\section*{Two-state lowering as a selection criterion: limits, scaling, stretched H$_2$}

\subsection*{What I am scaling}

I start from a normalised variational state $\Psi$ with energy $E_{\rm var}=\langle\Psi|H|\Psi\rangle$ and one normalised outer determinant $a$ with $\langle a|\Psi\rangle=0$. I define
\begin{equation}
D=\langle a|H|a\rangle-E_{\rm var},\qquad V=\langle a|H|\Psi\rangle ,
\end{equation}
and take $V$ real. With $E_{\rm var}$ as the zero of energy, $H$ in the span of $\Psi$ and $a$ has the secular equation
\begin{equation}
e(e-D)=V^2 .
\end{equation}
The lower root is
\begin{equation}
\delta e=\frac D2-\sqrt{\frac{D^2}{4}+V^2}.
\end{equation}
It is never positive. I call $|\delta e|$ the lowering. By the Rayleigh--Ritz principle, the lowest eigenvalue in any larger space that contains both $\Psi$ and $a$ is at most $E_{\rm var}+\delta e$.

For $V\neq0$ I rearrange the secular equation into
\begin{equation}
|\delta e|=\frac{V^2}{D+|\delta e|}.
\end{equation}
For $D>0$ the denominator exceeds $D$, so the perturbative estimate $V^2/D$ overestimates the lowering. The premise $V\neq0$ matters: at $V=0$ and $D>0$ both are zero.

\subsection*{Dimensional analysis}

A constant added to $H$ changes neither $D$ nor $V$. Multiplying $H$ by a positive number multiplies $D$, $V$ and $\delta e$ by that number. Two energies therefore leave one dimensionless group, and for $V\neq0$ I choose
\begin{equation}
y=\frac{D}{2|V|},\qquad \frac{\delta e}{|V|}=f(y)=y-\sqrt{1+y^2}.
\end{equation}
The sign of $V$ drops out. The sign of $D$ does not.

\subsection*{Regimes with their leading corrections}

\textbf{Large positive $D$, or small $V$ at fixed $D>0$.} Expanding the square root in $1/y$ gives
\begin{equation}
f=-\frac1{2y}+\frac1{8y^3}-\dots,\qquad
\delta e=-\frac{V^2}{D}+\frac{V^4}{D^3}-\dots
\end{equation}
The lowering is quadratic in the coupling, and the first correction reduces it.

\textbf{Small $|D|$, or large $|V|$ at fixed $D$.} Now I expand in $y$:
\begin{equation}
f=-1+y-\frac{y^2}{2}+\dots,\qquad
\delta e=-|V|+\frac D2-\frac{D^2}{8|V|}+\dots
\end{equation}
At $D=0$ the lowering is $|V|$, linear in the coupling, while $V^2/D$ diverges as $D\to0^+$.

\textbf{Large negative $D$.} The square root tends to $|y|$ and no longer cancels the first term:
\begin{equation}
f=2y+\frac1{2y}+\dots,\qquad
\delta e=D-\frac{V^2}{|D|}+\dots
\end{equation}
The lower root is now mostly $a$. If $V=0$ and $D<0$, the formula returns $\delta e=D$ although $a$ does not couple to $\Psi$. I therefore test for $V=0$ separately before I use $\delta e$ to select corrections to $\Psi$.

\subsection*{Where the crossovers lie}

The branch points of $f$ are at $y=\pm i$. The series in $y$ converges for $|y|<1$ and the series in $1/y$ for $|y|>1$, so they meet at $|D|=2|V|$.

For $D>0$ the two leading terms, $V^2/D$ and $|V|$, are equal at $D=|V|$. There the lowering is
\begin{equation}
|\delta e|=\frac{\sqrt5-1}{2}\,|V| ,
\end{equation}
which is 0.618 $|V|$.

The factor by which the perturbative estimate is too large is
\begin{equation}
r=\frac{V^2/D}{|\delta e|}=1+\frac{|\delta e|}{D}
=\frac12+\sqrt{\frac14+\frac{V^2}{D^2}}.
\end{equation}
Setting $r=1+\tau$ and solving for the gap gives
\begin{equation}
\frac{D}{|V|}=\frac1{\sqrt{\tau(1+\tau)}} .
\end{equation}
An excess of $\tau=$ 0.1 is reached at $D/|V|=$ 3.02. A factor of two, $\tau=1$, is reached at $D/|V|=1/\sqrt2$.

I can also take the smaller of $V^2/D$ and $|V|$ as an estimate. For $D>|V|$ its excess factor is $r$, which falls as $D/|V|$ grows. For $D<|V|$ it is $|V|/|\delta e|=y+\sqrt{1+y^2}$, which rises with $y$. The largest factor therefore occurs at $D=|V|$ and equals $(1+\sqrt5)/2$, or 1.62.

The lowering in units of the coupling, $|\delta e|/|V|$, is plotted against $D/|V|$ for $D>0$, together with the leading terms $V^2/D$ and $|V|$ in the same units. It lies below both, following $|V|$ at small gaps and $V^2/D$ at large ones. On the logarithmic scale its distance from the smaller of the two is greatest where they cross, at $D=|V|$.

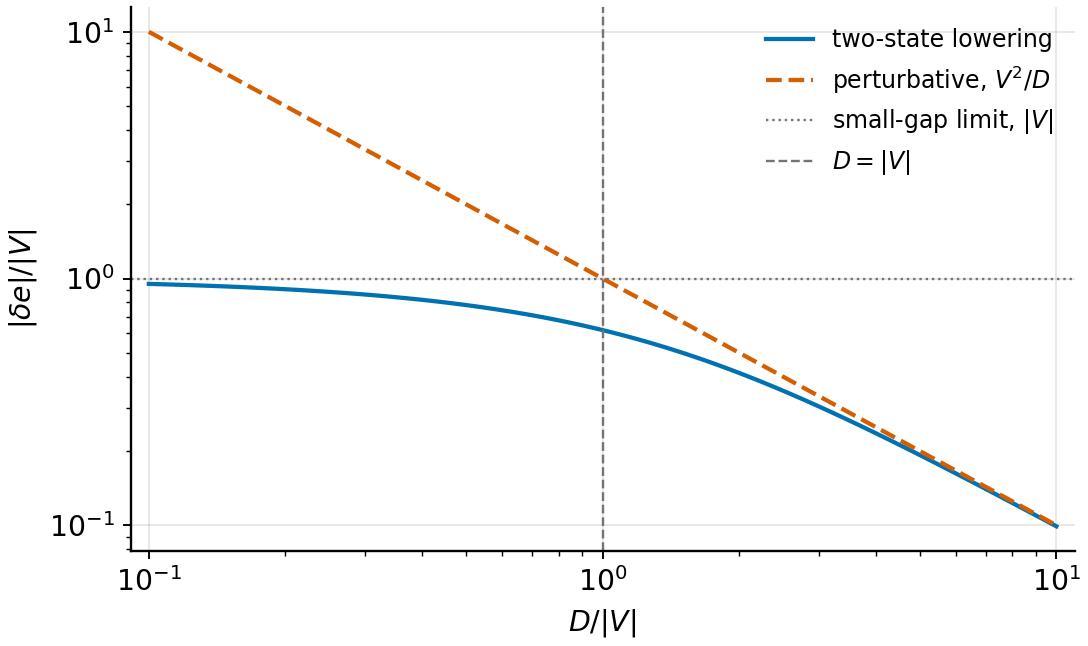

\subsection*{The threshold adds a second scale}

Suppose I admit $a$ when $|\delta e|\ge\epsilon$, with $\epsilon>0$ and $V\ne0$. The lowering is the positive root of $g(e)=e^2+De-V^2$. Since $g(0)<0$ and $g$ has one positive root, $|\delta e|\ge\epsilon$ is equivalent to $g(\epsilon)\le0$:
\begin{equation}
V^2\ge\epsilon\,(D+\epsilon).
\end{equation}
I need no square root to apply the criterion. For $D\gg\epsilon$ the boundary is $|V|=\sqrt{\epsilon D}\,(1+\epsilon/2D+\dots)$. For $|D|\ll\epsilon$ it is $|V|=\epsilon+D/2+\dots$. The two terms in the bracket are equal at $D=\epsilon$.

The perturbative rule for $D>0$ is $V^2\ge\epsilon D$. The rules disagree in the band $\epsilon D\le V^2<\epsilon(D+\epsilon)$, whose width in $V^2$ is $\epsilon^2$ for every positive $D$.

\subsection*{Minimal-basis H$_2$: reducing it to $D$ and $V$}

I fix the nuclei at separation $R=\rho a_0$ and use the nonrelativistic Hamiltonian. Lengths are in $a_0$ and energies in $E_h$. The basis is one normalised function $e^{-r}/\sqrt\pi$ on each nucleus, $\chi_A$ and $\chi_B$, with the exponent held at 1 for all $\rho$. The orbitals are
\begin{equation}
g=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad
u=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}} .
\end{equation}
I take $\Psi=|g\bar g|$ and $a=|u\bar u|$. The determinants with one electron in each orbital have odd inversion parity and do not couple to these two. The two-state problem is therefore full CI for this symmetry in this basis.

The overlap and the two attraction integrals are
\begin{align}
S&=e^{-\rho}\left(1+\rho+\rho^2/3\right),\\
j&=\langle\chi_A|r_B^{-1}|\chi_A\rangle=\frac1\rho-e^{-2\rho}\left(1+\frac1\rho\right),\\
k&=\langle\chi_A|r_A^{-1}|\chi_B\rangle=e^{-\rho}(1+\rho).
\end{align}
Write $(pq|rs)$ for the repulsion between the charge densities $pq$ and $rs$. With $A=(AA|AA)=5/8$, $J=(AA|BB)$, $\lambda=(AA|AB)$ and $\kappa=(AB|AB)$,
\begin{align}
J&=\frac1\rho-e^{-2\rho}\left(\frac1\rho+\frac{11}8+\frac{3\rho}4+\frac{\rho^2}6\right),\\
\lambda&=e^{-\rho}\left(\rho+\frac18+\frac5{16\rho}\right)-e^{-3\rho}\left(\frac18+\frac5{16\rho}\right),\\
\kappa&=\frac15\Big\{e^{-2\rho}\left(\frac{25}8-\frac{23\rho}4-3\rho^2-\frac{\rho^3}3\right)\nonumber\\
&\quad+\frac6\rho\left[S^2(\gamma+\ln\rho)+S'^2\,{\rm Ei}(-4\rho)-2SS'\,{\rm Ei}(-2\rho)\right]\Big\}.
\end{align}
Here $S'=e^{\rho}(1-\rho+\rho^2/3)$ and $\gamma$ is Euler's constant.

The coupling is $V=(gu|gu)$. Since $gu=(\chi_A^2-\chi_B^2)/(2\sqrt{1-S^2})$,
\begin{equation}
V=\frac{A-J}{2(1-S^2)} .
\end{equation}
For the gap I use $h\chi_B=-\frac12\chi_B-\chi_B/r_A$, where $h$ is the one-electron Hamiltonian. Then $h_{AA}=-\frac12-j$ and $h_{AB}=-\frac12S-k$, so that
\begin{align}
D&=2(h_{uu}-h_{gg})+(uu|uu)-(gg|gg)\nonumber\\
&=\frac{4(k-Sj)}{1-S^2}+\frac{A+J-4\lambda+2\kappa}{2(1-S)^2}-\frac{A+J+4\lambda+2\kappa}{2(1+S)^2}.
\end{align}

\subsection*{Large separation}

Keeping the terms of order $e^{-\rho}$ in $D$, I have
\begin{equation}
D\simeq\frac{4(k\rho-S)}{\rho}+2\left(A+\frac1\rho\right)S-4\lambda .
\end{equation}
With the $e^{-\rho}$ part of $\lambda$ this becomes
\begin{equation}
D\simeq e^{-\rho}\left(\frac{5\rho^2}{12}+\frac{7\rho}{12}+\frac{11}4-\frac{13}{4\rho}\right),\qquad
V\simeq\frac5{16}-\frac1{2\rho}.
\end{equation}
The gap closes exponentially while the coupling stays finite, so dissociation drives $y$ to zero. The lowering and the perturbative estimate separate:
\begin{equation}
|\delta e|\simeq V-\frac D2\to\frac5{16},\qquad
\frac{V^2}{D}\sim\frac{15}{64}\,\frac{e^{\rho}}{\rho^2}.
\end{equation}
The leading correction to $5/16$ is $-1/(2\rho)$. It comes from $V$, since the $D/2$ term is exponentially small.

As a check on the sign, the energy of $\Psi$ including nuclear repulsion tends to $-\frac{11}{16}-\frac1{2\rho}$. Adding $-V$ gives $-1$, the energy of two separate atoms in this basis.

\subsection*{Numbers along dissociation}

The energies below are in $E_h$.

\begin{center}
\begin{tabular}{rccccc}
$\rho$ & $D$ & $V$ & $|\delta e|$ & $V^2/D$ & $r$\\
\hline
1 & 1.69 & 0.134 & 0.0105 & 0.0106 & 1.01\\
2 & 0.806 & 0.152 & 0.0276 & 0.0285 & 1.03\\
3 & 0.408 & 0.174 & 0.0640 & 0.0740 & 1.16\\
4 & 0.209 & 0.196 & 0.117 & 0.183 & 1.56\\
6 & 0.0515 & 0.230 & 0.205 & 1.02 & 4.99\\
10 & 0.00227 & 0.263 & 0.261 & 30.4 & 116
\end{tabular}
\end{center}

Solving for the crossover conditions, I find in order of increasing separation:
\begin{itemize}
\item excess $\tau=$ 0.1 at $\rho=$ 2.69;
\item $V=D/2$, where the two series meet, at $\rho=$ 3.20;
\item $D=V$, where the leading terms are equal, at $\rho=$ 4.08, or $R=$ 2.16 \AA;
\item an overestimate by a factor of two at $\rho=$ 4.53.
\end{itemize}

For a threshold $\epsilon=$ 0.1 $E_h$, the perturbative estimate equals $\epsilon$ at $\rho=$ 3.33 and the two-state lowering equals it at $\rho=$ 3.69. At the midpoint, $\rho=$ 3.51, the perturbative rule admits $|u\bar u|$ and the two-state rule rejects it.

\subsection*{The same scaling in a dangling-bond pair}

I transfer the result to a model of two dangling bonds at a silicon/oxide interface. The model has one orthogonal orbital per site, two electrons, hopping amplitude $-t$ with $t>0$, and on-site repulsion $U$. The bonding and antibonding orbitals have energies $\mp t$, and the repulsion integrals $(gg|gg)$, $(uu|uu)$ and $(gu|gu)$ all equal $U/2$. Hence
\begin{equation}
D=4t,\qquad V=\frac U2,\qquad
\delta e=2t-\frac12\sqrt{16t^2+U^2}.
\end{equation}
The control parameter is $y=4t/U$. The leading terms are equal at $U=8t$ and the series meet at $U=4t$. For $t\ll U$ the lowering is $U/2-2t+\dots$, and for $t\gg U$ it is $U^2/(16t)-\dots$.

With assumed values $t=$ 0.1 eV and $U=$ 0.5 eV, the model gives $|\delta e|=$ 0.120 eV, against a perturbative estimate of 0.156 eV.